# Multiple-quantum spin counting as an out-of-time-order correlator

**Student:** The detector records the total magnetization, a sum of one-spin operators. How can that count correlated spins?

**Lecturer:** Through an echo, together with one statistical premise. Take $N$ spins $\tfrac12$ in the rotating frame, with $\hbar=1$, total spin component $I_z=\sum_i I_{iz}$, and product states obeying $I_z|a\rangle=M_a|a\rangle$. Write $\|A\|^2=\operatorname{Tr}A^\dagger A$. There are three dynamical premises:

1. The initial state has the high-temperature form $2^{-N}(1+\epsilon I_z)$, with a small constant $\epsilon$.
2. The evolution is unitary, $U=e^{-iHt}$, with no relaxation.
3. The sign of $H$ can be reversed.

The identity does not evolve, and it gives no signal because $\operatorname{Tr}I_z=0$. We therefore follow

$$\rho(t)=UI_zU^\dagger,\qquad \operatorname{Tr}\rho^2=\operatorname{Tr}I_z^2=N\,2^{N-2}. \tag{1}$$

**Student:** I object to the third premise. Dipolar couplings are fixed by geometry, so how do you change their sign?

**Lecturer:** By rotating the spins. For couplings $d_{ij}$, in angular frequency units, and $\alpha=x,y,z$, define

$$H_\alpha=\sum_{i<j}d_{ij}\,(3I_{i\alpha}I_{j\alpha}-\mathbf I_i\cdot\mathbf I_j).$$

The secular dipolar Hamiltonian is $H_z$, and the three operators sum to zero. Take a cycle of ideal pulses under which the spins feel $H_z$ for one third of the time and $H_y$ for two thirds. In the limit of vanishing cycle time, Trotter's formula makes the generator the weighted mean:

$$H=\frac{H_z+2H_y}{3}=\frac{H_y-H_x}{3}=-\frac12\sum_{i<j}d_{ij}\,(I_{i+}I_{j+}+I_{i-}I_{j-}), \tag{2}$$

where $I_{i\pm}=I_{ix}\pm iI_{iy}$. A rotation by $\phi$ about $z$ multiplies the two kinds of term by $e^{\mp2i\phi}$. Shifting all pulse phases by $\pi/2$ therefore turns $H$ into $-H$.

**Student:** Then going forward and backward returns $I_z$, and you have learned nothing.

**Lecturer:** So we insert a rotation $R=e^{-i\phi I_z}$ between the two periods. The final operator is $U^\dagger R\rho R^\dagger U$, and we measure $I_z$. Using the cyclic property of the trace, and normalizing to the signal at $\phi=0$,

$$S(\phi,t)=\frac{\operatorname{Tr}[I_zU^\dagger R\rho R^\dagger U]}{\operatorname{Tr}I_z^2}=\frac{\operatorname{Tr}[e^{-i\phi I_z}\rho\,e^{i\phi I_z}\rho]}{\operatorname{Tr}\rho^2}. \tag{3}$$

The backward evolution has turned the one-spin observable into a second copy of $\rho$. The echo is the overlap of $\rho$ with its rotated self.

**Student:** That is one number for each angle. Where are the multiple-quantum coherences?

**Lecturer:** In its Fourier series. Let $\rho_n$ collect the matrix elements $\rho_{ab}$ with $M_a-M_b=n$, the coherence order, which is an integer with $|n|\le N$. Acting on each $|a\rangle\langle b|$ gives

$$[I_z,\rho_n]=n\rho_n,\qquad R\rho_nR^\dagger=e^{-in\phi}\rho_n.$$

A product $\rho_n\rho_m$ has order $n+m$, so its trace vanishes unless $m=-n$. Since $\rho$ is Hermitian, $\rho_{-n}=\rho_n^\dagger$. Equation (3) becomes

$$S(\phi,t)=\sum_n w_n\,e^{-in\phi},\qquad w_n=\frac{\|\rho_n\|^2}{\|\rho\|^2}. \tag{4}$$

The weights are non-negative, even in $n$, and sum to one, so they form a probability distribution. To measure them, step the phase through $\phi_l=2\pi l/L$ with $l=0,\dots,L-1$ and $L>2{N}$. No two orders then differ by a multiple of $L$, and orthogonality of the exponentials gives $w_n=L^{-1}\sum_l S(\phi_l,t)\,e^{in\phi_l}$.

**Student:** Equation (3) contains a single time. I see nothing out of time order.

**Lecturer:** Regroup its first form with the Heisenberg operator $W(t)=U^\dagger RU$:

$$S=\frac{\operatorname{Tr}[I_z\,W(t)\,I_z\,W^\dagger(t)]}{\operatorname{Tr}I_z^2}.$$

The time arguments read $0,t,0,t$, and no cyclic shift puts them in order. This is an out-of-time-order correlator at infinite temperature. Because $W$ is unitary, expanding the square gives

$$\|[W,I_z]\|^2=2\operatorname{Tr}I_z^2-2\operatorname{Tr}[I_zWI_zW^\dagger]=2(1-S)\operatorname{Tr}I_z^2.$$

The loss of echo thus measures how far the evolved rotation fails to commute with $I_z$.

Now take the second moment. We have $[I_z,\rho]=\sum_n n\rho_n$, and different orders are orthogonal under the trace, so $\|[I_z,\rho]\|^2=\sum_n n^2\|\rho_n\|^2$. With (4),

$$\boxed{\langle n^2\rangle=\sum_n n^2w_n=-\left.\frac{\partial^2S}{\partial\phi^2}\right|_{\phi=0}=-\frac{\operatorname{Tr}\big([I_z,\rho(t)]^2\big)}{\operatorname{Tr}\rho^2}.} \tag{5}$$

**Student:** A variance equal to minus a square? That sign looks wrong.

**Lecturer:** The commutator $C$ of two Hermitian operators obeys $C^\dagger=-C$, so $-\operatorname{Tr}C^2=\|C\|^2\ge0$. Conjugating $C$ with $U^\dagger$ preserves this norm and gives a second form,

$$\langle n^2\rangle=\frac{\|[I_z(t),I_z]\|^2}{\|I_z\|^2},\qquad I_z(t)=U^\dagger I_zU.$$

The variance of the coherence orders is the normalized squared commutator of the magnetization at two times. This has used the three dynamical premises and nothing else.

**Student:** And it still contains no number of spins.

**Lecturer:** That needs the statistical premise, *equal excitation*. Suppose that $\rho$ is a sum of terms, each acting on a cluster of $K$ spins and as the identity on the rest. Suppose that cross terms between different clusters drop out of every $\|\rho_n\|^2$, and that within a cluster all $4^K$ matrix elements have the same squared modulus. These conditions may hold as time averages, since the denominator of $w_n$ is constant; the conclusions then hold for the averaged weights.

The spins outside a cluster multiply each squared norm by the same factor $2^{N-K}$, which cancels. So $w_n$ is the fraction of a cluster's elements that have order $n$. Such an element connects a state with $k$ spins up to one with $k+n$ up, and their number is

$$\sum_k\binom{K}{k+n}\binom{K}{k}=\sum_k\binom{K}{k+n}\binom{K}{K-k}=\binom{2{K}}{K+n}.$$

The last step compares the coefficients of $x^{K+n}$ in $(1+x)^K(1+x)^K$ and $(1+x)^{2{K}}$. The binomial theorem then sums the series (4):

$$w_n=4^{-K}\binom{2{K}}{K+n},\qquad S=4^{-K}e^{iK\phi}(1+e^{-i\phi})^{2{K}}=\cos^{2{K}}\frac\phi2. \tag{6}$$

For small angles $S=1-K\phi^2/4+O(\phi^4)$, and (5) gives

$$\boxed{K=2\langle n^2\rangle.} \tag{7}$$

**Student:** Does that require a Gaussian distribution? I would distrust one for a handful of spins.

**Lecturer:** It does not. The weights (6) are a centred binomial distribution of $2{K}$ trials, whose variance is $K/2$ for every $K$. The Gaussian follows from the de Moivre–Laplace theorem when $K\to\infty$ at fixed $n/\sqrt K$:

$$w_n\simeq\frac{e^{-n^2/K}}{\sqrt{\pi K}}.$$

We obtained (7) without taking that limit.

**Student:** But your Hamiltonian (2) changes $M$ in steps of two. Starting from the diagonal operator $I_z$, it creates no odd orders, so half your elements are empty.

**Lecturer:** Then restrict equal excitation to the even orders. Adding $S(\phi+\pi)$ to $S(\phi)$ in (6) cancels the odd weights and doubles the even ones:

$$S_{\rm even}=\cos^{2{K}}\frac\phi2+\sin^{2{K}}\frac\phi2.$$

This equals one at $\phi=0$, so it is normalized. The new term starts at order $\phi^{2{K}}$ and leaves the second derivative at zero unchanged when $K\ge2$. Equation (7) survives for those clusters.

**Student:** Suppose I do not know whether the excitation is equal. Can I still read twice the variance as a count?

**Lecturer:** You can define

$$K_{\rm eff}(t)=2\langle n^2\rangle=\frac{2\,\|[I_z,\rho(t)]\|^2}{N\,2^{N-2}}, \tag{8}$$

but it need not be a number of spins. Take one pair with coupling $d$. On the states $|{\uparrow\uparrow}\rangle$ and $|{\downarrow\downarrow}\rangle$, in terms of Pauli matrices, $I_z=\sigma_z$ and $H=-d\sigma_x/2$. Both operators vanish on the other two states. Hence $\rho=\sigma_z\cos(dt)+\sigma_y\sin(dt)$, the weights are $w_{\pm2}=\tfrac12\sin^2(dt)$, and $K_{\rm eff}=8\sin^2(dt)$. Its maximum is four times the number of spins.

**Student:** Then what does saturation mean in a finite molecule?

**Lecturer:** Begin with the growth. To first order in time, $\rho=I_z+it[I_z,H]$. The Hamiltonian (2) consists of orders $\pm2$, so $[I_z,[I_z,H]]=4H$ and $[I_z,\rho]=4itH$ to that order. The operators $I_{i+}I_{j+}$ and $I_{i-}I_{j-}$ are mutually orthogonal, each with squared norm $2^{N-2}$, so $\|H\|^2=2^{N-3}\sum_{i<j}d_{ij}^2$. To leading order, (8) is

$$K_{\rm eff}\simeq\frac{16\,t^2}{N}\sum_{i<j}d_{ij}^2. \tag{9}$$

This growth has to stop, because $|n|\le N$ implies $K_{\rm eff}\le2{N}^2$. In the eigenbasis of $H$, each element of $\rho$ oscillates at a difference of two eigenvalues. So $K_{\rm eff}$ is a constant plus a finite sum of undamped oscillations, and it has no limit at long times. We define the saturation value $\overline K$ as its long-time mean, which is that constant. If the even orders of all $N\ge2$ spins were equally excited on time average, $\overline K$ would equal $N$.

**Student:** Test that on benzene in a nematic solvent. There are six protons, so I expect six.

**Lecturer:** Model the protons as a rigid regular hexagon with one common resonance frequency, no scalar couplings and no couplings between molecules. Assume fast reorientation, with an orientational distribution symmetric about the ring normal. Each coupling is proportional to $\langle P_2(\cos\theta_{ij})\rangle/r_{ij}^3$, where $P_2$ is the second Legendre polynomial, $r_{ij}$ is the distance and $\theta_{ij}$ is the angle between the pair axis and the field. By the assumed symmetry, the average is the same for all directions in the ring plane.

The ortho, meta and para distances are in the ratio $1:\sqrt3:2$, so the couplings are in the ratio $1:3^{-3/2}:1/8$, with six, six and three pairs respectively. For an assumed ortho coupling $d/2\pi$ of 500 Hz, the meta and para values are 96.2 Hz and 62.5 Hz.

Both $H$ and $I_z$ are unchanged by turning the ring through one site, so the $2^6$ states separate into blocks that neither operator connects. Diagonalizing these and summing their contributions to (8) gives:

| $t$ (ms) | $K_{\rm eff}$ |
|---|---|
| 0.05 | 0.402 |
| 0.1 | 1.48 |
| 0.2 | 4.30 |
| 0.4 | 4.85 |
| 1 | 3.69 |
| 2 | 13.5 |
| 4 | 8.04 |

At the first of these times, the quadratic law (9) gives 0.412. The constant term of (8) is $\overline K$ = 6.85.

After its initial rise, $K_{\rm eff}$ does not settle on a plateau but keeps swinging above and below $\overline K$, at times to more than twice the number of protons. The curve is (8) for the hexagon with $d/2\pi$ = 500 Hz, and the points are the tabulated values. The horizontal lines mark $\overline K$ and $N$ = 6.

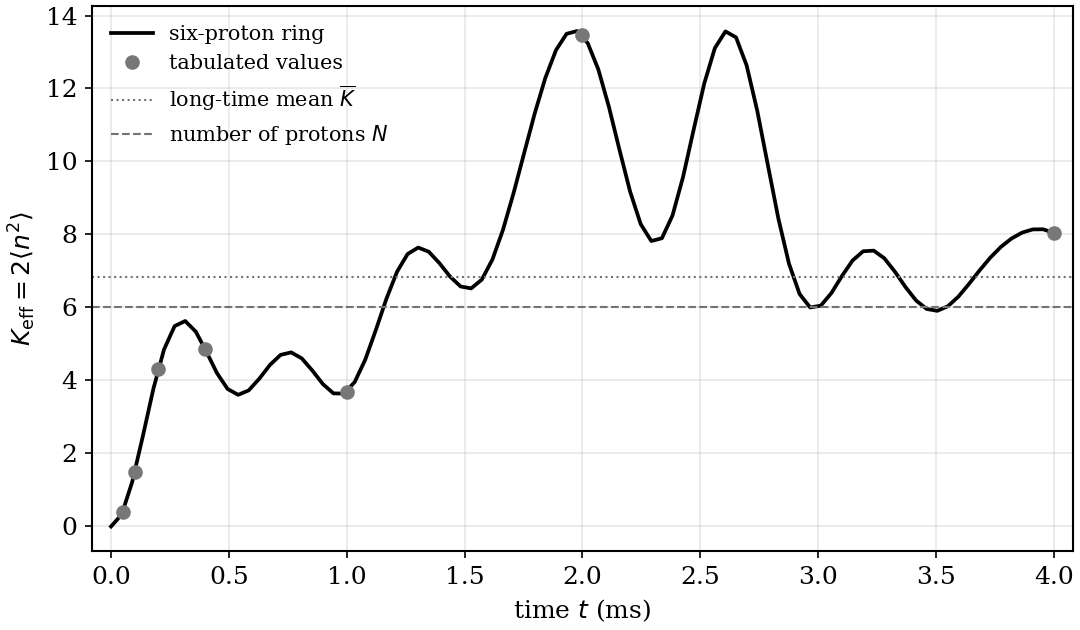

**Student:** That is closer to seven than to six. Could a different coupling strength repair it?

**Lecturer:** No. Multiplying all couplings by a common nonzero factor rescales time and leaves the long-time mean unchanged, so $\overline K$ is fixed by the hexagonal geometry of the model. Equal excitation would give six, and therefore it does not hold for this ring, even on time average. The echo measures the squared commutator (5), whose mean here is 3.42; reading that through (7) overcounts the six protons by 14 percent.